# Two electrons on a sphere: RHF energy, UHF threshold and limits

## Model and conventions

Two electrons move on the surface of a sphere of radius $R$ and repel each other along the chord that joins them. We use atomic units (lengths in bohr, energies in hartree), a nonrelativistic Hamiltonian and no background charge. With unit vectors $\mathbf n_1,\mathbf n_2$ for the two positions, put

$$x=\mathbf n_1\cdot\mathbf n_2,\qquad u=|\mathbf n_1-\mathbf n_2|=\sqrt{2-2x},\qquad r_{12}=Ru .$$

Let $\nabla$ be the gradient on the unit sphere and $L^2=-\nabla^2$. The Hamiltonian is

$$H=\frac{L_1^2+L_2^2}{2R^2}+\frac{1}{Ru}. \tag{1}$$

Single brackets denote the average over the unit sphere, $\langle f\rangle=\frac{1}{4\pi}\int f\,d\Omega$, and double brackets the average over both positions. The component of $\mathbf n$ along the polar axis is $z$. A real orbital is normalised when $\langle a^2\rangle=1$, so the constant orbital is $a=1$.

Take a determinant with a spin-up electron in orbital $a$ and a spin-down electron in orbital $b$. Opposite spins give no exchange integral, so its energy is

$$E[a,b]=\frac{\langle|\nabla a|^2\rangle+\langle|\nabla b|^2\rangle}{2R^2}+\frac JR,\qquad J=\left\langle\!\!\left\langle\frac{a^2(\mathbf n_1)\,b^2(\mathbf n_2)}{u}\right\rangle\!\!\right\rangle . \tag{2}$$

Real orbitals suffice, because replacing a complex orbital by its modulus keeps the density and does not raise the kinetic energy. The restricted Hartree–Fock energy $E_{\rm RHF}$ is the minimum of (2) with $b=a$. The unrestricted energy $E_{\rm UHF}$ is the minimum with $a$ and $b$ independent.

By the Perron–Frobenius theorem for Schrödinger operators, the ground state $\Psi$ of (1) is positive and nondegenerate. It is therefore unchanged by a common rotation of the two positions and by their exchange: it is a singlet and a function of $x$. On such functions $L_1^2$ and $L_2^2$ both act as the Legendre operator, and

$$H=\frac{L^2}{R^2}+\frac1{Ru},\qquad L^2=-\frac{d}{dx}(1-x^2)\frac{d}{dx}. \tag{3}$$

In the double average $x$ is uniform on $[-1,1]$, so (3) describes one particle on a unit sphere with $x$ in the role of $z$. Its lowest eigenvalue is $E_0$, and we define the correlation energy as $E_c=E_0-E_{\rm RHF}$.

## Result

1. At every radius the constant orbital is the RHF minimum, and $E_{\rm RHF}=1/R$.
2. This solution is locally stable for $R<3/2$. For $R>3/2$ it has a triplet instability of angular momentum $l=1$, so that $E_{\rm UHF}<E_{\rm RHF}$.
3. As $R\to0$, $E_c$ tends to $4\ln2-3$, which is -0.2274 hartree.
4. As $R\to\infty$,

$$E_{\rm UHF}=\frac1{2R}+\frac{1}{\sqrt2\,R^{3/2}}+O(R^{-2}),\qquad E_0=\frac1{2R}+\frac1{2R^{3/2}}+O(R^{-2}). \tag{4}$$

## Route 1: expansion in spherical harmonics

### The restricted minimum

Let $y_{lm}$ be real spherical harmonics scaled to $\langle y_{lm}^2\rangle=1$, so that $y_{00}=1$ and $L^2y_{lm}=l(l+1)y_{lm}$. The generating function of the Legendre polynomials and the addition theorem give, under the averages,

$$\frac1u=\sum_{l\ge0}P_l(x)=\sum_{l,m}\frac{y_{lm}(\mathbf n_1)\,y_{lm}(\mathbf n_2)}{2l+1}. \tag{5}$$

Define the multipoles $\rho^a_{lm}=\langle a^2y_{lm}\rangle$, and likewise $\rho^b_{lm}$. Normalisation fixes both monopoles at 1, so

$$J=1+\sum_{l\ge1,\,m}\frac{\rho^a_{lm}\,\rho^b_{lm}}{2l+1}. \tag{6}$$

For $b=a$ each term of the sum is a square, and $J\ge1$. The kinetic energy is nonnegative as well. The constant orbital makes both the sum and the kinetic energy vanish, which proves $E_{\rm RHF}=1/R$.

### The threshold

Displace the two orbitals by small amplitudes, with sums over $l\ge1$ and all $m$:

$$a\propto1+\sum(s_{lm}+t_{lm})\,y_{lm},\qquad b\propto1+\sum(s_{lm}-t_{lm})\,y_{lm}.$$

To first order, $s_{lm}$ adds the symmetric function $y_{lm}(\mathbf n_1)+y_{lm}(\mathbf n_2)$ to the product $a(\mathbf n_1)b(\mathbf n_2)$, which is a singlet admixture. The amplitude $t_{lm}$ adds the antisymmetric function $y_{lm}(\mathbf n_1)-y_{lm}(\mathbf n_2)$, which is a triplet admixture.

To the same order the multipoles are $\rho^a_{lm}=2(s_{lm}+t_{lm})$ and $\rho^b_{lm}=2(s_{lm}-t_{lm})$. Inserting them in (6) and adding the kinetic energy gives, through second order,

$$E=\frac1R+\sum\left(\omega_l^+s_{lm}^2+\omega_l^-t_{lm}^2\right),\qquad \omega_l^\pm=\frac{l(l+1)}{R^2}\pm\frac{4}{(2l+1)R}. \tag{7}$$

The singlet coefficients $\omega_l^+$ are positive at every radius. The triplet coefficient $\omega_l^-$ is negative when

$$R>R_l=\tfrac14\,l(l+1)(2l+1).$$

Since $R_l$ increases with $l$, the first instability is the dipolar one, at $R_1=3/2$. It moves the two spin densities towards opposite poles, and its three $m$ components correspond to the free choice of the axis.

### Small radius

Write (3) as $R^2H=L^2+R/u$ and treat $R$ as a coupling constant. The unperturbed states are $\phi_l=\sqrt{2l+1}\,P_l(x)$, with eigenvalues $l(l+1)$. By (5) and orthogonality, the matrix element of $1/u$ between $\phi_0=1$ and $\phi_l$ is $1/\sqrt{2l+1}$. Rayleigh–Schrödinger theory then gives

$$R^2E_0=R-R^2\sum_{l\ge1}\frac{1}{l(l+1)(2l+1)}+O(R^3).$$

The first-order term is $R^2E_{\rm RHF}$, so the limit of $E_c$ is minus the sum. To evaluate it, use partial fractions and the harmonic numbers $S_N=\sum_{j=1}^N1/j$:

$$\sum_{l=1}^N\left(\frac1l+\frac1{l+1}-\frac4{2l+1}\right)=3+\frac1{N+1}-4\,(S_{2N+1}-S_N).$$

Because $S_{2N+1}-S_N\to\ln2$, the sum tends to $3-4\ln2$, and $E_c\to4\ln2-3$.

### Large radius

At large $R$ the potential in $L^2+R/u$ is strong. We take the state to be concentrated near its minimum at $x=-1$, where

$$\frac1u=\frac12+\frac{1+x}{8}+O\big((1+x)^2\big). \tag{8}$$

The constant contributes $1/(2R)$ to the energy. With the linear term, both problems reduce to a rotor in a strong uniform field,

$$h=AL^2+B(1-z),\qquad B\gg A .$$

For the ground state, (3) has this form with $z=-x$, $A=1/R^2$ and $B=1/(8R)$.

For the determinant, the mean of $x$ is $\mathbf d_a\cdot\mathbf d_b$, where $\mathbf d_a=\langle a^2\mathbf n\rangle$ is the dipole vector of the density and $d_a$ its length. The energy is lowest for antiparallel dipoles, and the mean of $1+x$ is then

$$1-d_ad_b=(1-d_a)+(1-d_b)-(1-d_a)(1-d_b).$$

The last product is of second order, like the remainder in (8), and we drop it. Each orbital, with its polar axis along its own dipole, is then the ground state of $h$ with $A=1/(2R^2)$ and $B=1/(8R)$.

Expand the ground state of $h$, with eigenvalue $e$, as $\sum_l(2l+1)c_lP_l(z)$. The recurrence $(2l+1)zP_l=(l+1)P_{l+1}+lP_{l-1}$ gives

$$A\,l(l+1)\,c_l+B\left[c_l-\frac{l\,c_{l-1}+(l+1)\,c_{l+1}}{2l+1}\right]=e\,c_l .$$

We take $c_l$ to be a slowly varying function $c(k)$ of $k=l+\frac12$. Taylor expansion of $c(k\pm1)$ to second order turns the recurrence into

$$Ak^2c-\frac B2\left(c''+\frac{c'}{k}\right)=e\,c .$$

Substituting $c=\exp(-k^2/2\lambda^2)$ and matching the $k^2$ and constant terms gives the nodeless solution:

$$\lambda^2=\sqrt{\frac{B}{2A}},\qquad e=\frac{B}{\lambda^2}=\sqrt{2AB}. \tag{9}$$

The ground state of (3) is one rotor, with $e=1/(2R^{3/2})$. The determinant consists of two rotors with half the value of $A$, so its total is larger by the factor $2/\sqrt2=\sqrt2$. These are the two coefficients in (4).

In both cases $\lambda^2$ is proportional to $\sqrt R$, and the Hellmann–Feynman theorem gives the mean of $1-z$ as $\partial e/\partial B=1/(2\lambda^2)$. The solution is thus concentrated in angle and broad in $l$, as we supposed. The dropped terms are $A/4$ from $l(l+1)=k^2-\frac14$, Taylor terms of order $B/\lambda^4$, and quadratic potential terms of order $1/(R\lambda^4)$. Each is of order $R^{-2}$.

## Route 2: electrostatics and inequalities in real space

### The restricted minimum

For fixed $\mathbf n_1$, the uniform distribution of $x$ gives the chord $u$ the probability density $u/2$ on $[0,2]$. The average of $1/u$ over $\mathbf n_2$ is therefore 1, whatever $\mathbf n_1$ is. Write $a^2=1+\sigma_a$ and $b^2=1+\sigma_b$, where $\sigma_a$ and $\sigma_b$ have zero mean. The cross terms in $J$ vanish, leaving

$$J=1+\left\langle\!\!\left\langle\frac{\sigma_a(\mathbf n_1)\,\sigma_b(\mathbf n_2)}{u}\right\rangle\!\!\right\rangle .$$

The quadratic form $D[f]=\langle\!\langle f(\mathbf n_1)f(\mathbf n_2)/u\rangle\!\rangle$ is twice the electrostatic energy of the surface charge $f/4\pi$. That energy is an integral of the squared electric field, so $D\ge0$. Hence $J=1+D[\sigma_a]\ge1$ for $b=a$. The constant orbital reaches this bound with no kinetic energy, and $E_{\rm RHF}=1/R$.

### The threshold

Put $a\propto1+\epsilon(g+f)$ and $b\propto1+\epsilon(g-f)$, with smooth functions $f$ and $g$ of zero mean. To first order $\sigma_{a,b}=2\epsilon(g\pm f)$, so through second order

$$E=\frac1R+\epsilon^2\left[\frac{\langle|\nabla g|^2\rangle}{R^2}+\frac{4D[g]}{R}\right]+\epsilon^2\left[\frac{\langle|\nabla f|^2\rangle}{R^2}-\frac{4D[f]}{R}\right]. \tag{10}$$

The first bracket, the singlet part, is positive for $g\ne0$. The sign of the second, the triplet part, depends on how large $D[f]$ can be compared with $\langle|\nabla f|^2\rangle$.

Let $\Phi(\mathbf r)=\langle f(\mathbf n')/|\mathbf r-\mathbf n'|\rangle$ be the potential of the charge $f/4\pi$. It is harmonic inside the unit ball, and on the surface $D[f]=\langle f\Phi\rangle$ and $\langle\Phi\rangle=\langle f\rangle=0$. At $r=1$ the radial derivative of the kernel is $-1/(2u)$, so the mean of the inner and outer radial derivatives of $\Phi$ is $-\Phi/2$. By Gauss's law the inner one exceeds the outer one by $f$. The inner derivative $\Phi_r$ therefore satisfies

$$f=\Phi+2\Phi_r . \tag{11}$$

With $\mathbf G$ the three-dimensional gradient of $\Phi$, harmonicity gives

$$\operatorname{div}\left[\mathbf r\,G^2-2(\mathbf r\cdot\mathbf G)\,\mathbf G\right]=G^2=\operatorname{div}(\Phi\,\mathbf G).$$

Integrate over the ball and use $G^2=\Phi_r^2+|\nabla\Phi|^2$ on its surface. The result is $\langle|\nabla\Phi|^2\rangle=\langle\Phi_r^2\rangle+\langle\Phi\Phi_r\rangle$, and the average of the square of (11) becomes

$$\langle f^2\rangle=\langle\Phi^2\rangle+4\langle|\nabla\Phi|^2\rangle . \tag{12}$$

The Poincaré inequality on the unit sphere states that $\langle|\nabla\varphi|^2\rangle\ge2\langle\varphi^2\rangle$ for a function $\varphi$ of zero mean. Applied to $\Phi$ in (12), it gives $\langle f^2\rangle\ge9\langle\Phi^2\rangle$. The Cauchy–Schwarz inequality, followed by the Poincaré inequality for $f$, then yields

$$D[f]\le\tfrac13\langle f^2\rangle\le\tfrac16\langle|\nabla f|^2\rangle .$$

The triplet bracket in (10) is thus at least $\langle|\nabla f|^2\rangle\,[1/R^2-2/(3R)]$, which is positive for $R<3/2$ and $f\ne0$.

The dipolar function $f=z$ attains this bound. The harmonic function $\Phi=rz/3$ satisfies (11), and (12) applied to the difference of two solutions shows that it is the unique one. It gives $D[z]=1/9$, while $\langle|\nabla z|^2\rangle=2/3$. The triplet bracket for $f=z$ is therefore negative for $R>3/2$.

### Small radius

In the variable $u$ the Legendre operator is

$$L^2=-\frac1u\frac{d}{du}\left[u\left(1-\frac{u^2}{4}\right)\frac{d}{du}\right]. \tag{13}$$

Insert $\Psi=1+R\psi+\dots$ and $R^2E_0=R\varepsilon_1+R^2\varepsilon_2+\dots$ into $(L^2+R/u)\Psi=R^2E_0\Psi$. The average of $L^2$ acting on a regular function vanishes. Averaging the equations of first and second order therefore gives

$$\varepsilon_1=\langle\!\langle1/u\rangle\!\rangle=1,\qquad \varepsilon_2=\langle\!\langle(1/u-1)\,\psi\rangle\!\rangle .$$

The first-order equation itself is $L^2\psi=1-1/u$. One integration gives

$$u\left(1-\frac{u^2}{4}\right)\frac{d\psi}{du}=u-\frac{u^2}{2},$$

where the integration constant is zero because $\psi$ would otherwise diverge logarithmically at $u=0$. Thus $d\psi/du=1/(1+u/2)$ and $\psi=2\ln(1+u/2)$, up to a constant that does not contribute to $\varepsilon_2$. With the weight $u/2$ and the substitution $v=1+u/2$,

$$\varepsilon_2=\int_0^2(1-u)\ln\left(1+\frac u2\right)du=2\int_1^2(3-2v)\ln v\,dv=4\ln2-3 .$$

Since $E_0=1/R+\varepsilon_2+O(R)$, this is the limit of $E_c$.

### Large radius: lower bounds

Let $\varphi$ be real and normalised on the unit sphere. Choose the polar axis along its dipole vector $\mathbf d=\langle\varphi^2\mathbf n\rangle$, of length $d$, and put $w=1-d^2$. Since $\nabla^2z=-2z$, integration by parts gives $d=\langle\varphi\,\nabla\varphi\cdot\nabla z\rangle$. With $|\nabla z|^2=1-z^2$ and $\langle\varphi^2z^2\rangle\ge d^2$, the Cauchy–Schwarz inequality gives $d^2\le\langle|\nabla\varphi|^2\rangle\,w$, that is,

$$\langle|\nabla\varphi|^2\rangle\ge\frac1w-1 . \tag{14}$$

The function $1/u$ is convex in $x$, so it lies above its tangent at $x=-1$:

$$\frac1u\ge\frac12+\frac{1+x}{8}.$$

In the ground state of (3) the mean of $1+x$ is at least $1-d\ge w/2$. In a determinant it equals $1+\mathbf d_a\cdot\mathbf d_b\ge(w_a+w_b)/2$. Combining these with (14),

$$E_0\ge\frac1{2R}-\frac1{R^2}+\frac1{wR^2}+\frac{w}{16R},$$

$$E[a,b]\ge\frac1{2R}-\frac1{R^2}+\sum_{i=a,b}\left(\frac1{2w_iR^2}+\frac{w_i}{16R}\right).$$

A sum of two positive terms is at least twice their geometric mean. This removes $w$, $w_a$ and $w_b$, and for every $R$

$$E_0\ge\frac1{2R}+\frac1{2R^{3/2}}-\frac1{R^2},\qquad E_{\rm UHF}\ge\frac1{2R}+\frac1{\sqrt2\,R^{3/2}}-\frac1{R^2}. \tag{15}$$

### Large radius: upper bounds

For the ground state take the trial function $u^p$ with $p>0$. With (13) and the weight $u/2$, the mean of $L^2$ is $p/4$ and the mean of $1/u$ is $(p+1)/(2p+1)$. For $R>1/4$ the choice $p=\sqrt R-\frac12$ gives

$$E_0\le\frac1{2R}+\frac1{2R^{3/2}}-\frac1{8R^2}. \tag{16}$$

For the determinant take $a^2=(\kappa/\sinh\kappa)\,e^{\kappa z}$ and its mirror image $b^2=(\kappa/\sinh\kappa)\,e^{-\kappa z}$. Each orbital has

$$\langle|\nabla a|^2\rangle=\frac{\kappa^2}{4}\langle a^2(1-z^2)\rangle=\frac{\kappa\coth\kappa-1}{2}.$$

The product of the densities contains $e^{\kappa(z_1-z_2)}$. At fixed $u$ the vector $\mathbf n_1-\mathbf n_2$ is uniformly distributed in direction, so this factor averages to $\sinh(\kappa u)/(\kappa u)$. Hence

$$E_{\rm UHF}\le\frac{\kappa\coth\kappa-1}{2R^2}+\frac{\kappa}{2R\sinh^2\kappa}\int_0^2\frac{\sinh\kappa u}{u}\,du . \tag{17}$$

For large $\kappa$ the upper end dominates the integral. Expanding $1/u=\frac12+\frac14(2-u)+\dots$ there gives $J=\frac12+\frac1{4\kappa}+O(\kappa^{-2})$. The right side of (17) becomes

$$\frac1{2R}+\frac{\kappa}{2R^2}+\frac1{4\kappa R}+O(R^{-2})+O(\kappa^{-2}R^{-1}).$$

With $\kappa=\sqrt{R/2}$, the second and third terms add to $1/(\sqrt2\,R^{3/2})$. Both upper bounds now meet the lower bounds (15) to within $O(R^{-2})$, which proves (4).

The table gives the bounds (15) to (17), with this $\kappa$, for the scaled energy $\eta=R^{3/2}[E-1/(2R)]$. The limits of $\eta$ are $1/2$ for the ground state and $1/\sqrt2$ for UHF.

The plot below follows these four bounds on $\eta$ as functions of $R$, with $\kappa=\sqrt{R/2}$ in (17). Each pair closes in on its own limit as $R$ grows. Beyond about 18 bohr the UHF lower bound lies above the upper bound for the ground state, so the bounds alone separate the two energies.

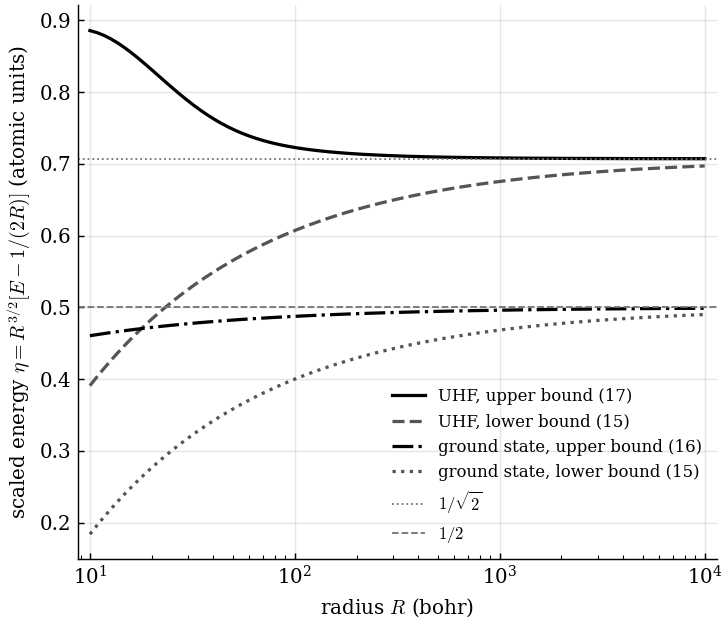

| $R$ (bohr) | $\eta_0$, lower | $\eta_0$, upper | $\eta_{\rm UHF}$, lower | $\eta_{\rm UHF}$, upper |
|---|---|---|---|---|
| 100 | 0.4000 | 0.4875 | 0.6071 | 0.7228 |
| 1000 | 0.4684 | 0.4960 | 0.6755 | 0.7083 |
| 10000 | 0.4900 | 0.4988 | 0.6971 | 0.7072 |

## Worked case: $R=\sqrt3/2$

Equation (13) gives $L^2u=3u/4-1/u$. Applying (3) to $1+r_{12}=1+Ru$, the two terms in $1/u$ cancel:

$$H\,(1+r_{12})=1+\frac{3}{4R^2}\,r_{12}.$$

At $R=\sqrt3/2$, or 0.8660 bohr, the right side equals $1+r_{12}$. This eigenfunction is positive, so it is the ground state, and $E_0=1$ hartree.

At the same radius $E_{\rm RHF}=2/\sqrt3$, or 1.1547 hartree. The correlation energy is $1-2/\sqrt3$, or -0.1547 hartree, which is 68.0 percent of its limit at $R\to0$. The radius lies below the threshold: the coefficient $\omega_1^-$ of (7) is positive, at 1.127 hartree, and the RHF solution is locally stable.

## What each route assumes

**Both routes** start from the Hamiltonian (1), with the chord as the distance, and from determinants with one spin-up and one spin-down electron along a fixed axis. Both decide the threshold from the second variation, so the statement for $R<3/2$ is one of local stability. The RHF minimum is global in both.

At small radius both use nondegenerate perturbation theory. The function $1/u$ is integrable to any power between 1 and 2 on the two-dimensional sphere, so it is form-bounded by $L^2$ with arbitrarily small relative bound. Kato's theorem then makes the lowest eigenvalue of $L^2+R/u$ analytic near $R=0$.

**Route 1** rests on the completeness of the spherical harmonics and on the multipole expansion (5). With these it obtains the threshold $R_l$ of each angular momentum. At large radius it adds two premises: the state is concentrated near opposite positions, and its Legendre coefficients vary slowly with $l$. The solution (9) is consistent with both, and the remainder in (4) follows from counting orders.

**Route 2** rests on Gauss's law and the divergence theorem for smooth surface charges, and on the Poincaré inequality. The constant 2 in that inequality is the lowest nonzero eigenvalue of $L^2$, which is the piece of spectral information it shares with Route 1. At small radius it requires a bounded first-order function. At large radius it uses the variational principle and inequalities valid for every normalised state of finite kinetic energy. It therefore needs no premise about the shape of the minimising orbitals, and it bounds the remainder in (4) from both sides.